# Charge transfer from a broadened adsorbate level: limits and scaling

**On the arctangent.** Take identical adatoms on a metal at zero temperature, each a core of charge $+e$ with one spin-degenerate s level. The level is a Lorentzian of centre $E_a$ and half-width $\Delta$. Filling both spin states to the Fermi energy $E_F$ leaves the charge $qe$, where

$$q=1-\frac{2}{\pi}\int_{-\infty}^{E_F}\frac{\Delta\,dE}{(E-E_a)^2+\Delta^2}=\frac{2}{\pi}\arctan\frac{E_a-E_F}{\Delta}.\tag{1}$$

**On the level shift.** Treat the adatoms as point charges on a triangular lattice of spacing $a$ and density $N=2/(\sqrt3a^2)$, at height $s$ above the image plane of an ideal conductor. Each neighbour at distance $R$, together with its image, lowers the energy of an electron on the adatom. In SI units,

$$E_a=E_1-\frac{e^2qG}{4\pi\varepsilon_0},\qquad G=\sum_{R\ne0}\left(\frac1R-\frac1{\sqrt{R^2+4s^2}}\right).\tag{2}$$

Here $E_1>E_F$ is the level of an isolated adatom, its own image included. We take $E_1$, $\Delta$ and $s$ independent of $q$ and $N$. All results below rest on these premises.

**On the length in the dipole.** The laterally averaged field $eqN/\varepsilon_0$ fills the gap between the image plane and the adatoms and vanishes inside the conductor. The potential step therefore builds up over $s$, although charge and image are $2s$ apart. The work function changes by $\delta\Phi=-W$, with

$$W=\frac{e^2qsN}{\varepsilon_0}.\tag{3}$$

**On the number of parameters.** The five quantities $E_1-E_F$, $\Delta$, $e^2/4\pi\varepsilon_0$, $s$ and $a$ involve two dimensions, energy and length. They form three groups:

$$\eta=\frac{E_1-E_F}{\Delta},\qquad u=\frac{e^2}{4\pi\varepsilon_0s\Delta},\qquad x=\frac sa.$$

Write $\rho=R/a$, $f(x)=aG$ and $\kappa=8\pi/\sqrt3$. Equations (1)–(3) become

$$\tan\frac{\pi q}{2}+\lambda q=\eta,\qquad \lambda=uxf(x),\qquad W=\Delta\,\kappa ux^2q.\tag{4}$$

The charge thus depends on two numbers, the level position $\eta$ and the depolarising coupling $\lambda$. The left side of the first equation rises monotonically from zero to infinity on $0\le q<1$. There is one root, and it falls as $\lambda$ grows.

**On the sum at small $x$.** For $x<1/2$ the binomial expansion converges for every neighbour:

$$f=2S_3x^2-6S_5x^4+\dots,\qquad S_p=\sum_{\rho\ne0}\rho^{-p},\tag{5}$$

with $S_3$ = 11.03 and $S_5$ = 6.762. The first term is the point-dipole form, $G\propto s^2N^{3/2}$. Its leading relative correction is $-3(S_5/S_3)x^2$.

**On the sum at large $x$.** The derivative $f'(x)$ is a sum of terms $4x(\rho^2+4x^2)^{-3/2}$, whose two-dimensional Fourier transform is $4\pi e^{-2xK}$. The reciprocal lattice is triangular, with $K=4\pi\rho/\sqrt3$. Poisson summation, with the term at the origin removed, gives

$$f'=\kappa+\kappa\sum_{\rho\ne0}e^{-\kappa x\rho}-\frac1{2x^2}.$$

Integration yields

$$f=\kappa x-M+\frac1{2x}-\sum_{\rho\ne0}\frac{e^{-\kappa x\rho}}{\rho}.\tag{6}$$

Matching to the direct sum at $x$ = 0.35 fixes $M$ = 4.213. The first term is the uniform capacitor, $G=4\pi Ns$. The leading terms of (5) and (6) cross at $x_c=\kappa/2S_3$ = 0.658, which marks the geometric crossover.

**On weak coupling.** At $\lambda=0$ the charge is $q_0=(2/\pi)\arctan\eta$. Expanding (4) to first order in $\lambda$ gives

$$q=q_0\left[1-\frac{2\lambda}{\pi(1+\eta^2)}+\dots\right].$$

For small $x$, insert $\lambda\simeq2S_3ux^3$:

$$W=\frac{e^2q_0sN}{\varepsilon_0}\left[1-\frac{4S_3ux^3}{\pi(1+\eta^2)}+\dots\right].\tag{7}$$

The first departure from the linear fall of the work function is of order $N^{5/2}$.

**On small charge.** A broad level and a strong coupling both lead to $q\ll1$, the common condition being $\eta\ll\lambda+\pi/2$. Expanding the tangent to third order gives

$$q=\frac{\eta}{\lambda+\pi/2}-\frac{\pi^3\eta^3}{24(\lambda+\pi/2)^4}+\dots\tag{8}$$

For $\lambda\gg\pi/2$ the leading term tends to $\eta/\lambda$, from which $\Delta$ cancels.

**On a narrow level.** Let $\Delta\to0$, so that $\eta$ and $\lambda$ grow at a fixed ratio. For $p=1-q\ll1$, replace the tangent by $2/\pi p$. Then $\lambda p^2+(\eta-\lambda)p=2/\pi$, and

$$p\simeq\frac{\sqrt{(\eta-\lambda)^2+8\lambda/\pi}-(\eta-\lambda)}{2\lambda}.$$

For $\eta-\lambda\gg\sqrt\eta$ the adatom is nearly a full ion, with $q\simeq1-2/[\pi(\eta-\lambda)]$. For $\lambda-\eta\gg\sqrt\eta$, one iteration of (4) gives instead

$$q\simeq\frac\eta\lambda-\frac1\lambda\tan\frac{\pi\eta}{2\lambda}.$$

On this side $E_a-E_F$ vanishes in proportion to $\Delta$, so the level is pinned to the Fermi energy. The limit is $q=\min(1,\eta/\lambda)$, with the corner rounded over $|\lambda-\eta|\sim\sqrt{8\eta/\pi}$.

**On the electronic crossover.** Define it by $q=q_0/2$. The half-angle formula for the tangent turns (4) into

$$\lambda_{1/2}=\frac{\pi\eta\sqrt{1+\eta^2}}{\left(1+\sqrt{1+\eta^2}\right)\arctan\eta}.$$

This tends to $\pi/2$ for small $\eta$ and grows as $2\eta$ for large $\eta$.

**On the dense layer.** The level shift and the work function change are different energies. By (2) and (3),

$$W=(E_1-E_a)\,\frac{\kappa x}{f(x)}.$$

Let $N\to\infty$ at fixed $s$. Then $\lambda$ grows as $x^2$, and (8) makes $E_a-E_F$ of order $x^{-2}$. With (6),

$$W=(E_1-E_F)\left[1+\frac{M}{\kappa x}+O(x^{-2})\right].\tag{9}$$

Since $W$ starts from zero and approaches this limit from above, the work function has a minimum at finite density for any positive $\eta$ and $u$.

**On the height.** When $s$ varies at fixed $N$, the constant group is $v=ux$. For small $s$, (7) gives $W\propto s$ with a relative correction of order $s^2$. For large $s$, (6) and (8) give

$$W\simeq(E_1-E_F)\left[1+\frac{M-\pi/(2v)}{\kappa x}\right].$$

The charge then falls as $1/s$, and $W$ saturates.

**On the position of the minimum.** Put $\theta=\pi q/2$ and $\gamma=d\ln G/d\ln N=(1+xf'/f)/2$. Differentiating (4) at fixed $s$ gives

$$\frac{d\ln W}{d\ln N}=1-\frac{\gamma\lambda}{\lambda+(\pi/2)\sec^2\theta}.$$

The minimum, marked by a star, obeys

$$(\gamma_*-1)\lambda_*=\frac\pi2\sec^2\theta_*.\tag{10}$$

For $x_*\ll1$ the point-dipole value $\gamma=3/2$ applies, and

$$\lambda_*=\pi\sec^2\theta_*,\qquad \eta=\tan\theta_*+2\theta_*\sec^2\theta_*,\qquad x_*=\left(\frac{\lambda_*}{2S_3u}\right)^{1/3}.\tag{11}$$

In this regime $\eta$ alone fixes the charge at the minimum. For small $\eta$, the middle equation gives $\theta_*\simeq\eta/3$. For large $\eta$, set $\delta=\pi/2-\theta_*$; it then reads $\eta=\pi/\delta^2-1/\delta+O(1)$. The two limits follow:

| Quantity | $\eta\ll1$ | $\eta\gg1$ |
|---|---|---|
| $q_*$ | $q_0/3$ | $1-2/\sqrt{\pi\eta}$ |
| $\lambda_*$ | $\pi(1+\eta^2/9)$ | $\eta+\sqrt{\eta/\pi}$ |
| $N_*$ scales as | $\Delta^{2/3}s^{-4/3}$ | $(E_1-E_F)^{2/3}s^{-4/3}$ |
| $W_*$ scales as | $(E_1-E_F)(s\Delta)^{-1/3}$ | $(E_1-E_F)^{2/3}s^{-1/3}$ |

**On a model adlayer.** Take the assumed values $E_1-E_F$ = 1.5 eV, $\Delta$ = 0.8 eV and $s$ = 1.2 Å. The substrate is a triangular net of assumed spacing $b$ = 2.7 Å, and the coverage is $\Theta=(b/a)^2$, with $a$ varying continuously. The following numbers belong to this model.

The groups are $\eta$ = 1.875 and $u$ = 15.0, and the isolated adatom has $q_0$ = 0.688. Solving (4) with the full lattice sum gives:

| $\Theta$ | $x$ | $\lambda$ | $q$ | $E_a-E_F$ (eV) | $\delta\Phi$ (eV) |
|---|---|---|---|---|---|
| 0.05 | 0.0994 | 0.319 | 0.656 | 1.33 | −1.13 |
| 0.1 | 0.141 | 0.887 | 0.594 | 1.08 | −2.04 |
| 0.2 | 0.199 | 2.43 | 0.436 | 0.653 | −3.00 |
| 0.3 | 0.243 | 4.33 | 0.310 | 0.424 | −3.20 |
| 0.5 | 0.314 | 8.83 | 0.180 | 0.232 | −3.09 |

**On the order of the crossovers.** The charge is halved at $\lambda_{1/2}$ = 3.71, or $\Theta$ = 0.269. The minimum comes later: (10) places it at $\Theta$ = 0.321, with $q_*$ = 0.290 and $\delta\Phi$ = −3.21 eV. The point-dipole equations (11) give a shallower minimum, −3.00 eV, at the lower coverage 0.271.

The geometric crossover $x_c$ corresponds to $\Theta$ = 2.19, beyond one adatom per substrate atom. The model's minimum thus lies on the dilute side of that crossover. There the level shift is a fraction 0.346 of $W_*$, which lets the work function fall by more than $E_1-E_F$ while the level stays above the Fermi energy.

Coverage $\Theta$ is varied in the plot of $\delta\Phi$, with $E_1-E_F$ = 1.5 eV, $\Delta$ = 0.8 eV, $s$ = 1.2 Å and $b$ = 2.7 Å held fixed. With the full lattice sum, $\delta\Phi$ falls past the dense-layer limit $-(E_1-E_F)$, reaches −3.21 eV at $\Theta$ = 0.321 and then rises slowly back towards that limit. The point-dipole form $f=2S_3x^2$ agrees at low coverage but overstates the depolarisation, so its minimum comes earlier and is shallower.

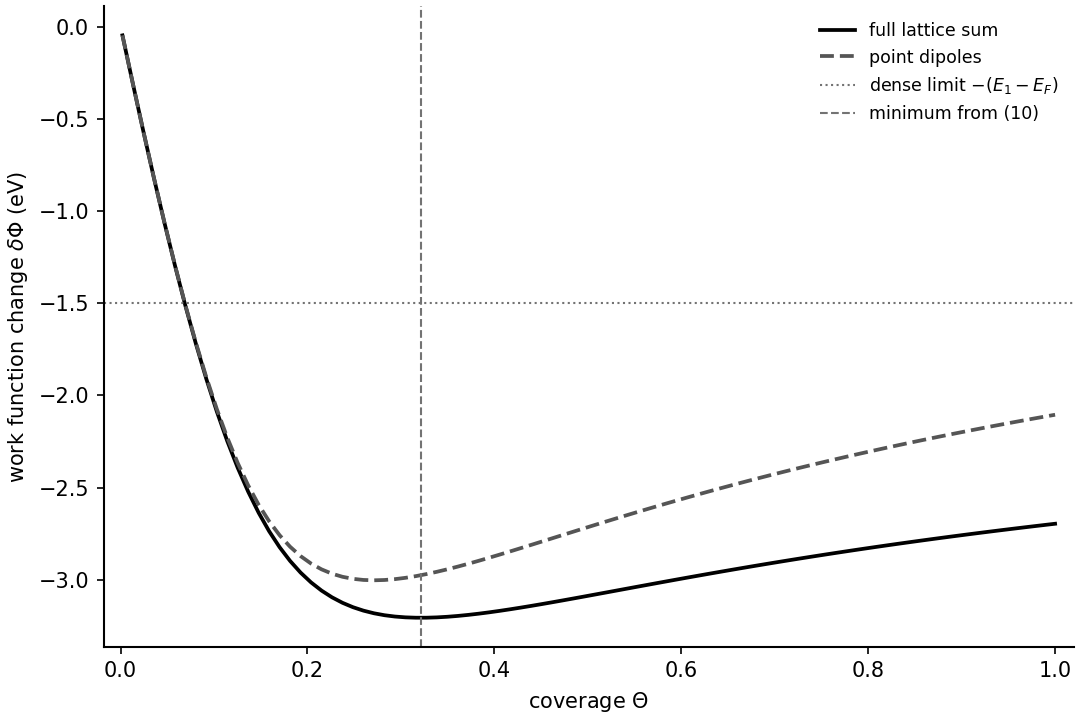

